# How much does dragging an abrasive at 10 m/s instead of 1 m/s inflate the bond-breaking force?

I'm simulating one elementary step of oxide polishing: a silica abrasive sticks to the surface through a single Si–O–Si bridge, moves on, and pulls until the bridge breaks. The polisher I want to describe slides at 1 m/s, but I drag the abrasive at 10 m/s to save computing time. Both cases are at 300 K. My model uses these assumed parameters, which are not measured properties of silica:

- stiffness through which the bridge is loaded, assumed: $K$ = 1 N/m
- distance from the bound state to the barrier top along the pull, assumed: $x$ = 0.05 nm
- barrier without force, assumed: $E_a$ = 1.5 eV
- attempt frequency, assumed: $\nu$ = 10¹³ s⁻¹
- escape rate under force $F$: $k(F)=k_0\,e^{Fx/(k_BT)}$ with $k_0=\nu\,e^{-E_a/(k_BT)}$

The Boltzmann constant is $k_B$ = 1.381 × 10⁻²³ J/K.

1. What is the most probable breaking force at each speed, and how large is the bias? The loading is ten times faster, so should I divide my simulated force by ten?
2. I can afford 20 independent runs at each speed. Will the bias show above the scatter?
3. Can I remove the bias by keeping 10 m/s and using a softer spring?

---

## Answer

**Don't divide: subtract.** In your model the faster drag raises the most probable breaking force by 0.191 nN, from 4.250 nN to 4.441 nN. The breaking force depends on the logarithm of the speed, because the escape rate depends exponentially on the force.

### Premises

The bridge is intact and unloaded at $t=0$. The driven end moves at constant speed $V$ along the pull, and $K$ is the total stiffness in series, including the bridge's own compliance. Inertia is left out, so the force grows as

$$F=KVt,\qquad \frac{dF}{dt}=KV .$$

Breaking is a single irreversible escape with your rate $k(F)$. The values of $T$, $x$, $k_0$ and $K$ are the same at both speeds.

### The most probable breaking force

Let $S(F)$ be the probability that the bridge is still intact when the force reaches $F$. During $dt$ a surviving bridge breaks with probability $k\,dt=k\,dF/(KV)$, so

$$\frac{dS}{dF}=-\frac{k(F)}{KV}\,S,\qquad S(0)=1 .$$

Integrating the exponential rate gives

$$S(F)=\exp\!\left[-a\left(e^{Fx/(k_BT)}-1\right)\right],\qquad a=\frac{k_0k_BT}{KVx}. \tag{1}$$

The probability density of the breaking force is

$$p(F)=-\frac{dS}{dF}=\frac{k(F)}{KV}\,S(F).$$

Its logarithm has the slope

$$\frac{d\ln p}{dF}=\frac{x}{k_BT}-\frac{k(F)}{KV}.$$

The first term is constant and the second grows in magnitude with force. For $a<1$ the slope therefore starts positive and crosses zero once, at the maximum of $p$. There

$$k(F^*)=\frac{KVx}{k_BT}, \tag{2}$$

and solving for the force gives

$$F^*=\frac{k_BT}{x}\,\ln\frac{KVx}{k_0k_BT}. \tag{3}$$

For $a\ge1$ the density falls from the start and the most probable force is zero. Formula (3) thus requires $KVx>k_0k_BT$.

### The bias

Subtract (3) at $V_2$ from (3) at $V_1$. The common factors inside the logarithm cancel:

$$\boxed{\;F_1^*-F_2^*=\frac{k_BT}{x}\,\ln\frac{V_1}{V_2}\;} \tag{4}$$

So the bias needs neither $K$ nor $k_0$, provided that each has the same value in both cases and $a<1$ at both speeds.

### Numbers for question 1

The thermal energy is $k_BT$ = 4.14 × 10⁻²¹ J. Dividing it by $x$ = 0.05 nm gives the force scale

$$\frac{k_BT}{x}=0.0828\ \text{nN}.$$

The bias follows at once:

$$F_1^*-F_2^*=0.0828\ \text{nN}\times\ln\frac{10\ \text{m/s}}{1\ \text{m/s}}=0.191\ \text{nN}.$$

For the forces themselves you also need the escape rate without force, $k_0$ = 6.33 × 10⁻¹³ s⁻¹. The combination $KVx/(k_BT)$ has the units (N/m)(m/s)(m)/J = s⁻¹, so its ratio to $k_0$ is a pure number, as the logarithm requires.

| | $V_2$ = 1 m/s | $V_1$ = 10 m/s |
|---|---:|---:|
| loading rate $KV$ (N/s) | 1 | 10 |
| $KVx/(k_BT)$ (s⁻¹) | 1.21 × 10¹⁰ | 1.21 × 10¹¹ |
| $\ln[KVx/(k_0k_BT)]$ | 51.3 | 53.6 |
| most probable force $F^*$ (nN) | 4.250 | 4.441 |
| travel of the driven end, $F^*/K$ (nm) | 4.25 | 4.44 |
| time to reach $F^*$, $F^*/(KV)$ (ns) | 4.25 | 0.444 |

The bias is 4.5 % of the force at 1 m/s. Dividing the fast result by ten would instead give 0.444 nN, far from the 4.250 nN that the model predicts for the slower drag.

Equation (2) shows what happens. At ten times the loading rate, the density peaks where the escape rate is ten times higher. An exponential rate reaches that value after a fixed extra force, $(k_BT/x)\ln 10$.

### Does the rate law still make sense at these forces?

Your rate describes a barrier $E_a-Fx$, which vanishes at $F_c=E_a/x$ = 4.807 nN. Put $k_0=\nu e^{-E_a/(k_BT)}$ into (3), and the barrier left at the most probable force is

$$E_a-F^*x=k_BT\,\ln\frac{\nu k_BT}{KVx}.$$

This is 0.174 eV at 1 m/s and 0.114 eV at 10 m/s, so both peaks lie below $F_c$. The peak would reach $F_c$ at the speed

$$V_c=\frac{\nu k_BT}{Kx}=828\ \text{m/s}.$$

The upper tail matters too. From (1), the chance that a bridge pulled at 10 m/s survives to $F_c$ is 1.06 × 10⁻³⁶. The calculation therefore draws almost all its breaking events from forces at which the model still has a barrier.

### Question 2: will 20 runs show it?

Define $H=a\,(e^{Fx/(k_BT)}-1)$ for the force at which a run breaks. Equation (1) says that $H$ exceeds a value $h$ with probability $e^{-h}$, so $H$ is an exponential random variable of mean 1. Inverting the definition,

$$F=\frac{k_BT}{x}\,\ln\!\left(1+\frac{H}{a}\right).$$

Here $a$ is 5.24 × 10⁻²³ at 1 m/s and 5.24 × 10⁻²⁴ at 10 m/s. In the limit of small $a$ this becomes

$$F=F^*+\frac{k_BT}{x}\ln H .$$

For an exponential variable of mean 1, $\ln H$ has mean $-\gamma$, where $\gamma$ is Euler's constant, and variance $\pi^2/6$. Two consequences follow:

- The mean breaking force lies below $F^*$ by $\gamma k_BT/x$ at either speed, so the means differ by the same bias (4).
- The standard deviation of one run is

$$\sigma=\frac{\pi}{\sqrt6}\,\frac{k_BT}{x}=0.106\ \text{nN}$$

at either speed.

With $n$ = 20 independent runs at each speed, the difference between the two sample means has the standard error

$$\sigma\sqrt{\frac{2}{n}}=0.0336\ \text{nN}.$$

The bias is 5.7 times this standard error, so your set of runs should resolve it.

A single pair of runs is less reliable. The fast bridge breaks at the lower force with probability

$$\int_0^\infty p_1(F)\,S_2(F)\,dF=\frac{1/V_1}{1/V_1+1/V_2}=\frac{V_2}{V_1+V_2},$$

because the integrand is $k/(KV_1)$ times the exponential of $-(1/V_1+1/V_2)\int_0^F k\,dF'/K$. That is 9.1 % of pairs, in which the comparison would point the wrong way.

The two peaks overlap, which is why a single pair of runs can mislead. They are the probability densities $p(F)$ of the breaking force at 1 m/s and 10 m/s, with $K$ = 1 N/m, $x$ = 0.05 nm, $E_a$ = 1.5 eV, $\nu$ = 10¹³ s⁻¹ and $T$ = 300 K held fixed. The faster drag moves the peak up by 0.191 nN and leaves its shape unchanged.

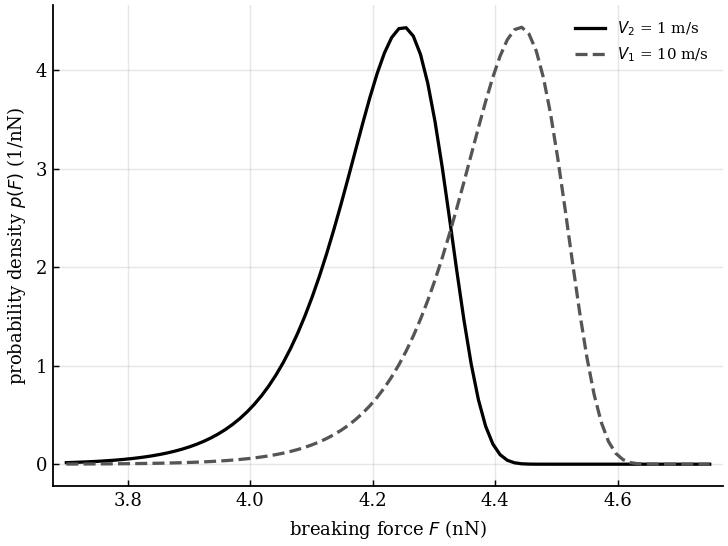

Averaging also gives you a check on $x$. If you measure the mean forces $\bar F_1$ and $\bar F_2$ at two speeds, then

$$x=\frac{k_BT\,\ln(V_1/V_2)}{\bar F_1-\bar F_2}$$

estimates the distance that your simulated bridge actually follows, within the same premises.

### Question 3: can a softer spring remove the bias?

Yes, but it saves no simulated time. The speed enters (1) through the product $KV$. To reproduce the force distribution of the slow drag at 10 m/s, choose

$$K'=K\,\frac{V_2}{V_1}=0.100\ \text{N/m}.$$

The most probable force is then 4.250 nN, as at 1 m/s with the original spring. However, the driven end must now travel $F_2^*/K'$ = 42.5 nm, and the time needed is

$$\frac{F_2^*}{K'V_1}=\frac{F_2^*}{KV_2}=4.25\ \text{ns},$$

the same as in the slow simulation. The time saved by fast dragging comes from the higher loading rate, which is also what causes the bias.

So keep the spring, run at 10 m/s, and subtract 0.191 nN from the mean or most probable force. If the stiffness differs between your two cases as well, replace $V_1/V_2$ in (4) by $K_1V_1/(K_2V_2)$.